\section*{Emission during stress and the steady occupancy of a cycled trap}

An electron trap in a gate oxide is cycled: stress for a time $t_s$, then an interruption of length $t_m$ for the reading, and so on. Let $p$ be the probability that the trap is filled. Within each phase the rates are constant, and the gate voltage switches instantly. Capture during stress has the time constant $\tau_c$, emission during the interruption has $\tau_e$, and
\begin{equation}
a=\frac{t_s}{\tau_c},\qquad b=\frac{t_m}{\tau_e}.
\end{equation}
If the trap only captures during stress and only emits during the interruption, its occupancy at the end of stress tends to
\begin{equation}
P_0=\frac{1-e^{-a}}{1-e^{-a-b}} .
\label{eq:P0}
\end{equation}
The assumption examined here is the first one: no emission during stress.

\subsection*{Where the assumption enters}

Let the filled trap also emit during stress, with time constant $\tau_s$, and define $r=\tau_c/\tau_s$. The rate equation under stress is
\begin{equation}
\tau_c\frac{dp}{dt}=(1-p)-r\,p .
\label{eq:rate}
\end{equation}
The assumption deletes the term $-r\,p$. This term acts twice, as the solution for a starting occupancy $p_i$ shows:
\begin{equation}
p(t)=\frac{1}{1+r}+\left(p_i-\frac{1}{1+r}\right)e^{-(1+r)t/\tau_c}.
\label{eq:stress}
\end{equation}
It lowers the plateau from 1 to $1/(1+r)$, and it speeds up the approach to that plateau by the factor $1+r$.

The interruption is left as before: it multiplies the occupancy by $e^{-b}$. If $p_n$ is the occupancy at the end of the $n$th stress phase, the next phase starts from $p_i=p_n e^{-b}$ and ends at
\begin{equation}
p_{n+1}=\frac{1-e^{-a(1+r)}}{1+r}+e^{-a(1+r)-b}\,p_n .
\end{equation}
Each cycle multiplies the distance from the fixed point by $e^{-a(1+r)-b}$, which is smaller than 1. The occupancy therefore converges to the fixed point, found by setting $p_{n+1}=p_n=P$:
\begin{equation}
P=\frac{1}{1+r}\;\frac{1-e^{-a(1+r)}}{1-e^{-a(1+r)-b}} .
\label{eq:P}
\end{equation}
For $r=0$ this is Eq.~\eqref{eq:P0}.

\subsection*{The first correction}

Expand Eq.~\eqref{eq:P} to first order in $r$ at fixed $a$ and $b$. The prefactor gives $1-r$. In the second factor, write $x=e^{-a(1+r)}$, so that $x\approx e^{-a}-r\,a\,e^{-a}$, and use
\begin{equation}
\frac{d}{dx}\,\frac{1-x}{1-xe^{-b}}=-\frac{1-e^{-b}}{(1-xe^{-b})^2}.
\label{eq:dx}
\end{equation}
The two contributions add up to
\begin{equation}
P\approx P_0-r\,C,\qquad
C=P_0-\frac{a\,e^{-a}\,(1-e^{-b})}{(1-e^{-a-b})^2}.
\label{eq:C}
\end{equation}
The first term of $C$ comes from the lower plateau, the second from the faster approach. They have opposite signs, and the plateau wins for all positive $a$ and $b$: since $e^{a}-1>a$, we have $1-e^{-a}>a\,e^{-a}$, and since $e^{-a-b}<e^{-b}$, we have $1-e^{-a-b}>1-e^{-b}$. Multiplying these inequalities gives $C>0$. Emission during stress lowers the steady occupancy.

Two limits at fixed $b$ show how the stress time matters. For $a\to\infty$, $C\to1$, and the full drop of the plateau appears. For $a\to0$, $C/P_0\to0$: the two contributions cancel in the relative correction.

\subsection*{Size for a trap read within milliseconds}

Take a model electron trap in an HfO$_2$ gate oxide, with $t_s=10$~ms and $t_m=1$~ms. The assumed time constants are $\tau_c=10$~ms, $\tau_e=2$~ms and $\tau_s=100$~ms. They give $a=1$, $b=0.500$ and $r=0.100$.

\begin{center}
\begin{tabular}{lc}
\hline
Quantity & Value \\
\hline
$P_0$, no emission during stress & 0.814 \\
$C$ & 0.574 \\
First correction, $-rC$ & -0.0574 \\
$P_0-rC$ & 0.756 \\
$P$ from Eq.~\eqref{eq:P} & 0.760 \\
\hline
\end{tabular}
\end{center}

The first correction lowers the occupancy by 7.1\% of $P_0$. The full change, $P-P_0$, is -0.0538; the difference between this and $-rC$ comes from the higher orders in $r$.

The curves with and without emission during stress draw together at short stress times and separate at long ones, where each levels off at its own plateau $1/(1+r)$. They show the steady occupancy against $t_s$ without emission during stress and for $\tau_s=100$~ms and 20~ms, with $t_m=1$~ms, $\tau_c=10$~ms and $\tau_e=2$~ms held fixed.

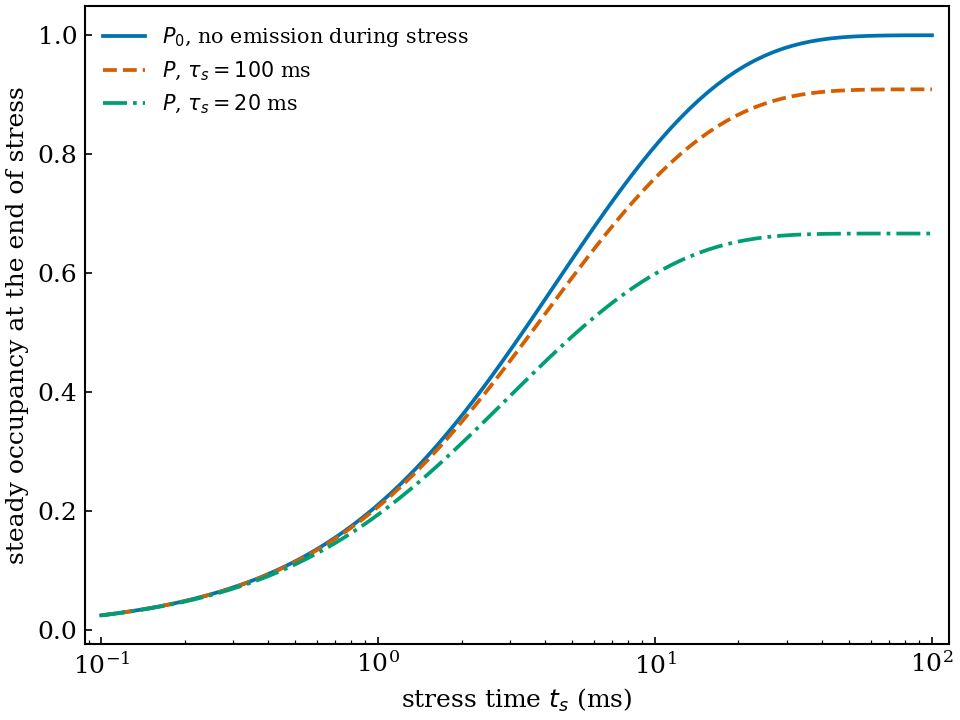

The correction also changes the reference for judging the loss caused by the readings. Under uninterrupted stress, Eq.~\eqref{eq:stress} tends to $1/(1+r)$, here 0.909, instead of 1. The cycled trap reaches the fraction
\begin{equation}
(1+r)P=\frac{1-e^{-a(1+r)}}{1-e^{-a(1+r)-b}}
\end{equation}
of that reference, which is 0.836 for the model trap, compared with 0.814 when emission during stress is left out. By Eq.~\eqref{eq:dx}, this fraction rises as $x$ falls, hence as $r$ grows at fixed $a$ and $b$. Emission during stress thus lowers the occupancy itself but reduces the relative loss due to the interruptions. Dividing a measured occupancy by $P_0$ to recover the uninterrupted value would therefore overcorrect: for the model trap it gives 0.934 instead of 0.909.